Current transport efficiency of a solar cell: from reciprocity to luminescence images

Conventions. The base and rear contact of the cell form one equipotential, the zero of voltage. V is the local junction voltage, positive in forward bias, and V_T is the terminal voltage. The terminal current I is positive when the cell delivers it. Light current I_L is generated at the junction and does not depend on voltage; the diode current I_D(V) flows back through the junction and depends only on the voltage at that place. The temperature T is uniform, q is the elementary charge and k is Boltzmann's constant.

The current transport efficiency of a place is f_T = dI/dI_L, where the light current is changed at that place alone and V_T is held fixed. It is the fraction of a small added light current that reaches the terminal.

Problem 1. One junction behind one resistor

A junction with differential conductance g = dI_D/dV is connected to the terminal through a resistance R. Find f_T, and compare it with dV/dV_T at fixed light.

Solution. The circuit obeys

I = I_L − I_D(V),  V = V_T + R I.

First hold V_T fixed and change the light. Then dV = R dI and dI = dI_L − g dV = dI_L − g R dI, so

f_T = dI/dI_L = 1/(1 + R g).

Now hold the light fixed and change V_T. Then dI = −g dV, hence dV = dV_T − R g dV and

dV/dV_T = 1/(1 + R g).

The two responses are equal. The first describes current leaving the cell, the second voltage entering it.

Problem 2. Many junctions in a resistive network

Let nodes k = 1 … N have junction voltages V_k. Ohmic conductances G_kj = G_jk ≥ 0 join the nodes, and conductances b_k ≥ 0 join them to the terminal. Each node has a resistive path to the terminal. Node k has a junction with g_k = dI_D,k/dV_k ≥ 0 at the chosen operating point; a node in the metal grid has g_k = 0 and no light current. Show that f_T,k = dV_k/dV_T, and find where the missing current goes.

Solution. Write small changes about the operating point as v_k for node voltages, i_k for light currents, v_T for the terminal voltage and i for the terminal current. Current balance at node k reads

Σ_j G_kj (v_k − v_j) + b_k (v_k − v_T) + g_k v_k = i_k.

In matrix form this is M v = b v_T + i_L, where i_L is the column of the i_k. The off-diagonal elements of M are −G_kj, so M is symmetric. It is also invertible, because

vᵀ M v = Σ_(k<j) G_kj (v_k − v_j)² + Σ_k (b_k + g_k) v_k²

vanishes only if all v_k are zero: each node is tied to the terminal through a chain of resistors.

The terminal current changes by i = Σ_k b_k (v_k − v_T).

Fixed terminal voltage: v = M⁻¹ i_L, so i = bᵀ M⁻¹ i_L. The coefficient of i_k is f_T,k = (bᵀ M⁻¹)_k.

Fixed light: v = M⁻¹ b v_T, so dV_k/dV_T = (M⁻¹ b)_k.

Since M⁻¹ is symmetric, the two are equal:

f_T,k = dI/dI_L,k (fixed V_T) = dV_k/dV_T (fixed light).

The operating point enters through the g_k, which may differ from node to node. The equality therefore holds at any operating point that meets the stated premises.

For the missing current, apply M to a column of ones. The terms in G cancel and leave M 1 = b + g, where g is the column of the g_k. Multiplying by M⁻¹ gives

1 − f_T,k = Σ_j (M⁻¹)_kj g_j.

By symmetry, (M⁻¹)_kj is also the voltage rise at node j per unit light current added at node k. The right-hand side is thus the extra diode current summed over all junctions. The added current raises the junction voltages on its way through the resistances, and the part 1 − f_T,k returns through the diodes. If all the series resistances go to zero, every V_k equals V_T and f_T,k = 1.

Problem 3. Reading f_T from two luminescence images

After subtraction of any voltage-independent signal, let the luminescence of pixel k be φ_k = C_k exp(qV_k/kT), where C_k does not depend on voltage. Express f_T,k through φ_k. Then evaluate a made-up reading at T = 300 K: a pixel gives 20000 counts at V_T and 20500 counts after V_T is raised by 1 mV under unchanged light.

Solution. Taking the logarithm gives V_k = (kT/q) (ln φ_k − ln C_k). The constant drops out on differentiation, and with Problem 2

f_T,k = dV_k/dV_T = (kT/q) d ln φ_k/dV_T.

The optical factor C_k, which may vary across the image, needs no calibration.

For a finite step ΔV_T, the same logarithm gives

(kT/q) ln(φ_k,2/φ_k,1)/ΔV_T = ΔV_k/ΔV_T,

which is the average of f_T,k over the voltage step. Here kT/q = 25.9 mV, and the reading yields f_T = 0.638. Averaged over this step, a fraction 0.362 of a small light current added at the pixel would be lost through the junctions.

Problem 4. The emitter between two fingers

An emitter of sheet resistance R_s spans the strip −a < x < a. Fingers at x = ±a are both at V_T, and nothing varies along them. Lateral current flows in the emitter alone. The junction has J_D = J_0 [exp(qV/kT) − 1] per area, and uniform light generates J_L per area. Choose the operating point at which the strip delivers no current, and find f_T(x).

Solution. Let K(x) be the lateral current per unit finger length, positive towards +x and counted in the sense of delivered current. Ohm's law and current balance are

K = −(1/R_s) dV/dx,  dK/dx = J_L − J_D(V),

and together they give

d²V/dx² = R_s [J_D(V) − J_L].

A uniform voltage V_0 with J_D(V_0) = J_L solves this equation when V_T = V_0. No lateral current flows, so this is the required operating point:

V_0 = (kT/q) ln(1 + J_L/J_0).

The differential junction conductance per area is the same everywhere:

g = dJ_D/dV at V_0 = q (J_L + J_0)/kT.

Now change V_T by a small v_T at fixed light. The voltage change v(x) obeys

d²v/dx² = v/λ²,  λ = 1/√(R_s g),

with v(±a) = v_T. The even solution cosh(x/λ) meets both boundary conditions after scaling, so

f_T(x) = dV(x)/dV_T = cosh(x/λ)/cosh(a/λ).

The profile equals 1 at the fingers and has its minimum, 1/cosh(a/λ), midway between them. The cosh form rests on a uniform g. At an operating point where g varies with x, the reciprocity of Problem 2 still holds, but v(x) must be found from d²v/dx² = R_s g(x) v.

Problem 5. The same profile from a line of light

Check the result from the other side. Hold both fingers at V_0 and add a light current i per unit finger length along the line x = x_0. What fraction reaches the fingers?

Solution. Now v(±a) = 0, and away from the line d²v/dx² = v/λ². A solution that is continuous at x_0 is

v = A sinh((a − x_0)/λ) sinh((a + x)/λ) for x < x_0,
v = A sinh((a + x_0)/λ) sinh((a − x)/λ) for x > x_0.

The lateral current must jump by i at x_0. With the addition theorem for sinh this gives

A sinh(2a/λ)/(R_s λ) = i.

The currents leaving at the two fingers add up to

(A/(R_s λ)) [sinh((a − x_0)/λ) + sinh((a + x_0)/λ)]
= i · 2 sinh(a/λ) cosh(x_0/λ)/sinh(2a/λ)
= i cosh(x_0/λ)/cosh(a/λ).

The extracted fraction is f_T(x_0) of Problem 4. One voltage step at the terminal thus supplies the answer to a separate light experiment at every x_0.

Problem 6. A 100 Ω/sq emitter

Apply the results to a model cell with R_s = 100 Ω/sq at T = 300 K. Assumed parameters are J_L = 40 mA/cm², J_0 = 10⁻¹³ A/cm² and a finger pitch 2a = 1.6 mm. The operating point is that of Problem 4.

(a) Find the profile of f_T and the luminescence change for a terminal step of 1 mV.
(b) What fraction of a small, uniform increase in light current is extracted at fixed V_T?
(c) Which is the largest pitch that keeps this fraction at 0.9 or above?

Solution. (a) The operating voltage is V_0 = 0.691 V. The junction conductance is g = 1.55 A/(V cm²), and the decay length is λ = 0.804 mm. Hence a/λ = 0.995.

To first order in the step, Problem 3 gives Δ ln φ = f_T qΔV_T/kT:

Position | f_T | Δ ln φ
x = 0 (midway) | 0.650 | 0.0252
x = a/2 | 0.733 | 0.0283
x = a (finger edge) | 1 | 0.0387

Dividing each entry of the last column by the value at the finger edge returns f_T. The differential image is therefore a map of the transport loss: midway between the fingers, a fraction 0.350 of a small added light current is lost through the junction.

(b) Small responses add, so the extracted fraction is the average of f_T over the strip:

⟨f_T⟩ = (1/2a) ∫ f_T dx from −a to a = tanh(a/λ)/(a/λ) = 0.763.

The remaining fraction, 0.237, flows back through the junction.

(c) Put r = a/λ. The derivative of tanh(r)/r has the sign of r − sinh(r) cosh(r) = r − sinh(2r)/2, which is negative for r > 0. The average thus falls steadily as the pitch grows, and the limit is the root of

tanh(r)/r = 0.9,

which is r = 0.584. The largest pitch is 2rλ = 0.939 mm, smaller than the assumed 1.6 mm. Since λ = 1/√(R_s g), this limit scales as 1/√R_s at fixed light, temperature and J_0: a fourfold sheet resistance halves the permitted pitch.

The plot below shows ⟨f_T⟩ against the finger pitch for R_s = 100 Ω/sq and for four times that value, with T = 300 K, J_L = 40 mA/cm² and J_0 = 10⁻¹³ A/cm² held fixed. Both curves fall steadily as the pitch grows; they cross the required fraction of 0.9 at 0.939 mm and, for the higher sheet resistance, at 0.469 mm.

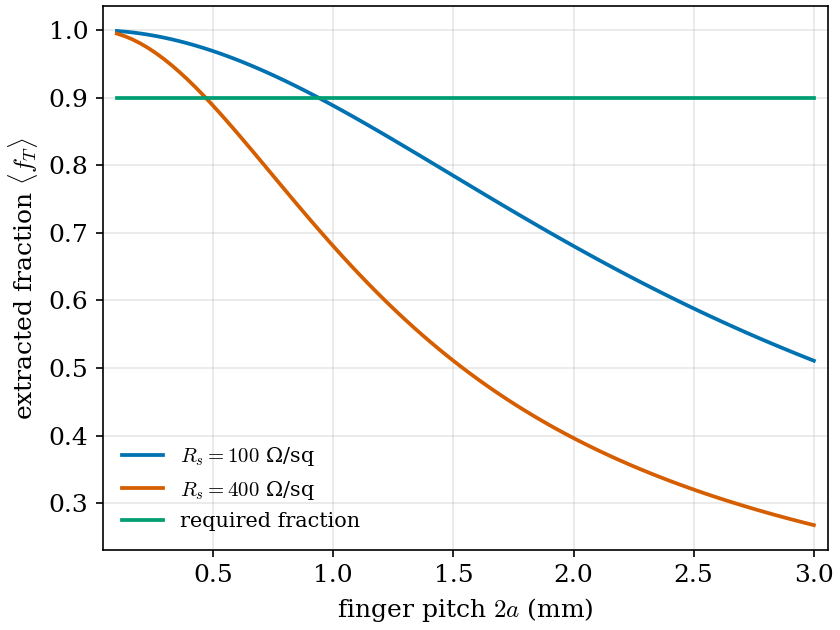

